Donor-driven carbon in a growing nitride: comments on the bulk formula and on its misuse in InGaN

THE RESULT UNDER COMMENT

Carbon on a nitrogen site, C_N, is an acceptor. Let C be the concentration of its ionised form C_N⁻, n and p the electron and hole densities, n_i the intrinsic density and N_D the density of ionised donors, all at growth temperature. If bulk equilibrium holds during growth:

(1) C = r n
(2) n + C = N_D + p, with p = n_i²/n
(3) n = [N_D + √(N_D² + 4(1 + r) n_i²)] / [2(1 + r)]
(4) C → r N_D/(1 + r) for heavy donor doping, and C = r n_i/√(1 + r) for N_D = 0

The premises are dilute defects, Boltzmann statistics for the carriers, and fixed temperature and vapour composition.

Comment on (1): where r comes from.
Neutral carbon enters by the exchange C(source) + N(site) → C_N⁰ + N(source). No electron appears in it, so mass action fixes the neutral concentration c₀ through the ratio of the carbon and nitrogen activities, whatever the Fermi level E_F is. The level occupation then gives

C/c₀ = (1/g) exp[(E_F − E_A)/kT],

where E_A is the acceptor level and g the degeneracy of the neutral state relative to the ionised one. With n = N_c exp[−(E_C − E_F)/kT], where E_C is the conduction band edge and N_c its effective density of states, this becomes

C/c₀ = n/n₁, n₁ = g N_c exp[−(E_C − E_A)/kT].

Hence r = c₀/n₁. It contains no donor density. The donors act through n.

Comment on (3): why this root.
Inserting (1) in (2) and multiplying by n gives (1 + r)n² − N_D n − n_i² = 0. The product of the two roots is −n_i²/(1 + r), which is negative, so one root is positive, and it is (3).

Comment on (4): what "heavy" means.
The two terms under the root are equal at N_D = 2√(1 + r) n_i. Heavy doping means N_D far above this density. At N_D = 0 neutrality reads p = n + C = (1 + r)n, and np = n_i² then gives n = n_i/√(1 + r). Between the limits the response of carbon to donors is

dC/dN_D = [r/(2(1 + r))] · [1 + N_D/√(N_D² + 4(1 + r)n_i²)],

which rises from r/(2(1 + r)) at N_D = 0 towards r/(1 + r).

THE SETTING

Comment on the data.
A model InGaN layer grows at 750 °C with an oxygen donor density N_D = 10¹⁸ cm⁻³ and a growth rate v = 0.05 nm/s. The following parameters are assumed, and every result below belongs to this model:

band gap at growth temperature: 2.6 eV
effective densities of states: N_c = 1.5 × 10¹⁹ cm⁻³ and N_v = 3 × 10²⁰ cm⁻³
acceptor level: 0.8 eV above the valence band edge, with g = 4
carbon ratio: r = 0.5
relative permittivity: ε_r = 10
diffusion coefficient of C_N⁻: D = 10⁻¹⁷ cm²/s
surface Fermi level: pinned at Φ = 0.5 eV below the conduction band edge, for every N_D considered

From n_i = √(N_c N_v) exp(−E_g/2kT), where E_g is the band gap, follows n_i = 2.65 × 10¹³ cm⁻³. The mark for heavy doping, 2√(1 + r) n_i, is 6.49 × 10¹³ cm⁻³, less than a thousandth of N_D.

THE ATTEMPT (WRONG: ITS ANSWER IS NOT THE CARBON CONTENT OF THIS LAYER)

Line A. The vapour fixes c₀, so C = r n holds wherever carbon is in equilibrium with the vapour.
Line B. The layer is hot, so its interior is in equilibrium with the vapour, and n in line A is the electron density of the interior.
Line C. Neutrality in the interior gives (3), hence n = 6.67 × 10¹⁷ cm⁻³.
Line D. The carbon content is C = r n = 3.33 × 10¹⁷ cm⁻³ (wrong), and it grows in proportion to the oxygen content.

THE SYMPTOM

Comment on line D: count the atoms at the surface.
Vapour and solid meet in the top layer. There the pinned Fermi level fixes the electron density:

n_s = N_c exp(−Φ/kT) = 5.17 × 10¹⁶ cm⁻³.

Line A, applied in the top layer, gives r n_s = 2.58 × 10¹⁶ cm⁻³. The attempt puts 12.9 times as much carbon into the solid beneath. Growth buries the top layer at the rate v, which carries v r n_s carbon atoms inward per unit area and time. The solid of line D takes up v C, which is 12.9 times that supply. Unless diffusion brings in the difference, the atoms do not add up.

A second sign has the same root. Doubling the oxygen density to 2 × 10¹⁸ cm⁻³ raises the attempt's carbon to 6.67 × 10¹⁷ cm⁻³, while n_s, and with it the carbon content of the top layer, stays where it was.

THE FAULTY LINE

Comment on line B.
Line A is sound and so is the algebra of line C. Line B turns a high temperature into equilibrium between vapour and interior. That equilibrium needs carbon to cross the zone of bent bands faster than growth buries it. Temperature enters this comparison through D, and D has to be set against v. The attempt never makes the comparison.

THE MENDED DERIVATION

Comment on the geometry.
Let z be the depth below the moving surface. Let kT u(z) be the electron energy at depth z relative to the interior, with u(0) = u₀ and u = 0 far inside. The bands bend upward towards the surface and u falls monotonically inward. Electrons equilibrate throughout, so n(z) = n_b e^(−u), where n_b is the interior density, and n_s = n_b e^(−u₀).

Comment on the carbon flux.
In the frame of the surface the solid moves inward at speed v. The ion C_N⁻ has the charge of an electron and therefore the same potential energy kT u. Its inward flux is

J = v C − D(dC/dz + C du/dz).

In steady state J is the same at every depth and equals v C_∞, where C_∞ is the carbon content far inside. With the length ℓ = D/v:

dC/dz + C du/dz − C/ℓ = −C_∞/ℓ.

Multiplication by e^(u − z/ℓ) makes the left side a total derivative:

d/dz [C e^(u − z/ℓ)] = −(C_∞/ℓ) e^(u − z/ℓ).

Integrate from 0 to ∞. The bracket vanishes at the far end, and at the surface it is C(0) e^(u₀) = r n_s e^(u₀) = r n_b. Therefore

(5) C_∞ = r n_b/G, G = (1/ℓ) ∫₀^∞ e^(u(z) − z/ℓ) dz.

The bulk law (1) has been replaced by one with the ratio r/G. The premises are a top layer in equilibrium with the vapour, steady growth, and carbon that moves as C_N⁻ according to the diffusion equation.

Comment on (5): both pictures are in it.
With z = ℓx the factor is G = ∫₀^∞ e^(u(ℓx) − x) dx. For ℓ → 0, u keeps its surface value over the range that counts, so G → e^(u₀) and C_∞ → r n_s. For ℓ → ∞ and a bent zone of finite width, u is zero over nearly the whole range, so G → 1 and C_∞ → r n_b, which is (1) with the interior density. Flat bands, u = 0, give G = 1 for every ℓ.

Comment on the passage between them.
Take a linear profile of width w: u = u₀(1 − z/w) for z < w and zero beyond. With λ = ℓ/w the integral is

G = (e^(u₀) − e^(−1/λ))/(1 + u₀λ) + e^(−1/λ).

For u₀ = 2.94, the value found below for the setting, the share C_∞/(r n_b) = 1/G is

λ = 0.01: 0.0546
λ = 1: 0.197
λ = 100: 0.952

At λ = 1 carbon diffuses one width w while growth adds little more than a comparable depth, yet the bulk law still fails by a factor of 5.06.

Comment on how large ℓ must be for bulk equilibrium.
Since (1/ℓ)∫₀^∞ e^(−z/ℓ) dz = 1,

G − 1 = (1/ℓ) ∫₀^∞ (e^u − 1) e^(−z/ℓ) dz ≤ (1/ℓ) ∫₀^∞ (e^u − 1) dz.

It is sufficient that ℓ be much larger than the last integral. For the linear profile that integral is w[(e^(u₀) − 1)/u₀ − 1], which is 5.08 w at the value of u₀ used above. The width w alone is too short a yardstick here.

Comment on the opposite limit: a bracket without a guessed profile.
First, C(z) never exceeds C_∞. The flux equation reads dC/dz = (C − C_∞)/ℓ − C du/dz, and du/dz ≤ 0. If C exceeded C_∞ at some depth, the excess would grow at least as fast as e^(z/ℓ) from there on, and C could not approach C_∞.

Second, u is convex. Poisson's equation is

d²u/dz² = [q²/(ε_r ε₀ kT)] (N_D + p − n − C),

where q is the elementary charge and ε₀ the vacuum permittivity. Inside the bent zone n ≤ n_b, C ≤ C_∞ and p is at least its interior value, while the interior is neutral. So the right side is not negative.

Let f = −du/dz at z = 0. Convexity gives u ≥ u₀ − fz, and monotonic fall gives u ≤ u₀. Put both into G:

e^(u₀)/(1 + fℓ) ≤ G ≤ e^(u₀).

With (5) this becomes

(6) r n_s ≤ C_∞ ≤ r n_s (1 + fℓ).

The carbon content is r n_s whenever fℓ is small against 1. The donor density enters through the correction fℓ.

Comment on f.
The net charge density is at most q(N_D + p_s), with p_s = n_i²/n_s. Define L² = ε_r ε₀ kT/[q²(N_D + p_s)], so that d²u/dz² ≤ 1/L². Multiplying by 2 du/dz, which is not positive, and integrating over all depths gives f² ≤ 2u₀/L², that is f ≤ √(2u₀)/L.

Comment on neutrality after burial.
For fℓ small the interior receives C_∞ = r n_s as a fixed number, and (2) becomes n_b + r n_s = N_D + n_i²/n_b. Its positive root is

(7) n_b = [N_D − r n_s + √((N_D − r n_s)² + 4n_i²)]/2.

In (3) carbon responds to the interior electrons. In (7) it does not.

Comment on the neutral carbon left out.
The top layer also holds c₀ = r n₁ of neutral carbon, so its total content is r(n_s + n₁). In the model n₁ = 8.16 × 10¹⁰ cm⁻³, less than one ten-thousandth of n_s. The ionised form therefore stands for the whole carbon content to that accuracy.

THE SETTING, DONE AGAIN

Comment on the order of the numbers.
Equation (7) gives n_b = 9.74 × 10¹⁷ cm⁻³. Because (6) makes C_∞ at least r n_s, this value is an upper bound on n_b, and it bounds u₀ = ln(n_b/n_s) by 2.94, a band bending of 0.259 eV.

The screening length is L = 6.98 nm, so f is at most 0.347 nm⁻¹. Growth and diffusion give ℓ = D/v = 0.0200 nm. The product fℓ is at most 0.00694, and (6) places the carbon content between

2.583 × 10¹⁶ cm⁻³ and 2.601 × 10¹⁶ cm⁻³.

The mended answer is C_∞ = r n_s = 2.58 × 10¹⁶ cm⁻³, with an excess of at most 0.69 percent from diffusion.

Comment on what pinning demands.
By Gauss's law the surface holds as many electrons per area as the bent zone lacks, namely ε_r ε₀ kT f/q² = L²f(N_D + p_s). With the bound on f this is at most 1.69 × 10¹² cm⁻². The premise of a fixed Φ requires surface states that take up this charge without a noticeable shift of the surface Fermi level.

THE SIZE OF THE ERROR

Comment on the carbon content.
The attempt gives 3.33 × 10¹⁷ cm⁻³ and the mended derivation 2.58 × 10¹⁶ cm⁻³. The attempt is too high by a factor of 12.9, or of at least 12.8 if the upper end of (6) is taken. For heavy doping the factor is

C(attempt)/C(mended) = N_D/[(1 + r) n_s] = N_D e^(Φ/kT)/[(1 + r) N_c].

It is proportional to N_D and exponential in Φ. Raising the assumed Φ by 0.1 eV multiplies it by 3.11.

Comment on the electron density.
The attempt predicts n = 6.67 × 10¹⁷ cm⁻³ in the interior, against 9.74 × 10¹⁷ cm⁻³ from (7). It is too low by 31.6 percent, because it lets carbon compensate a fixed share r/(1 + r) of the donors.

Comment on the point where the error vanishes.
The attempt's n equals n_s when (1 + r)n_s = N_D + n_i²/n_s. In the model this happens at N_D = 7.75 × 10¹⁶ cm⁻³. There (7) also gives n_b = n_s, the bands are flat, and the two derivations agree. Above this donor density the bands bend upward and the attempt overstates carbon. Below it n in (3) is smaller than n_s, and the attempt falls short of the surface value r n_s.

The attempt's carbon content climbs with the donor density and crosses the level line r n_s where the bands are flat. Both are plotted against N_D at 750 °C, with r = 0.5 and Φ = 0.5 eV held fixed and the mended content taken in the limit ℓ → 0. To the right of the crossing, the widening gap between the lines is the attempt's overstatement of carbon.

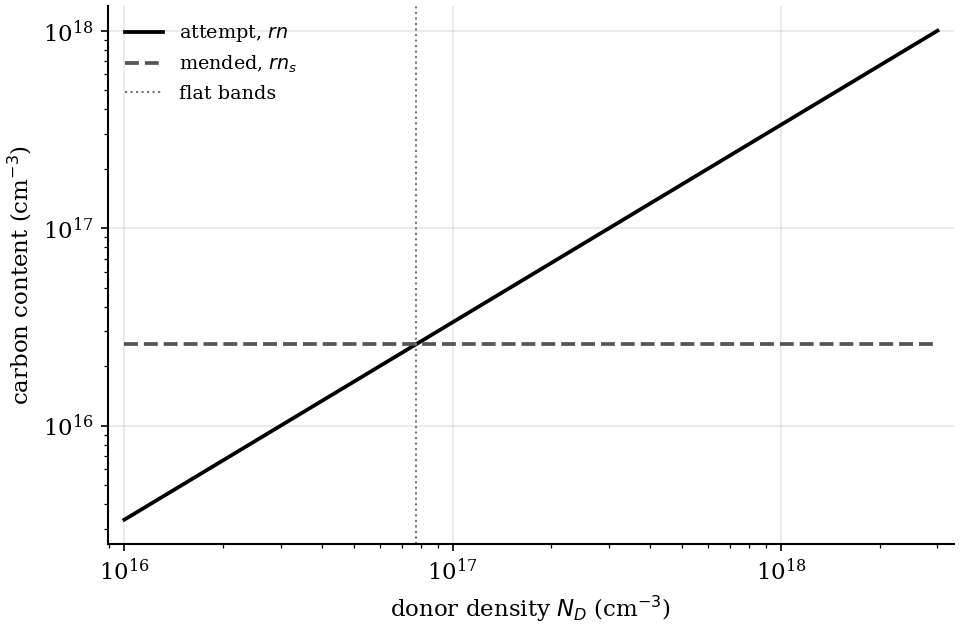

Comment on the words "donor-driven".
Donors drive carbon in through the electron density of the place where carbon is exchanged with the vapour. If that place includes the interior, (3) and (4) hold. If it is the top layer and the surface Fermi level is pinned, the carbon content is r n_s and the drive by donors is gone in the limit ℓ → 0.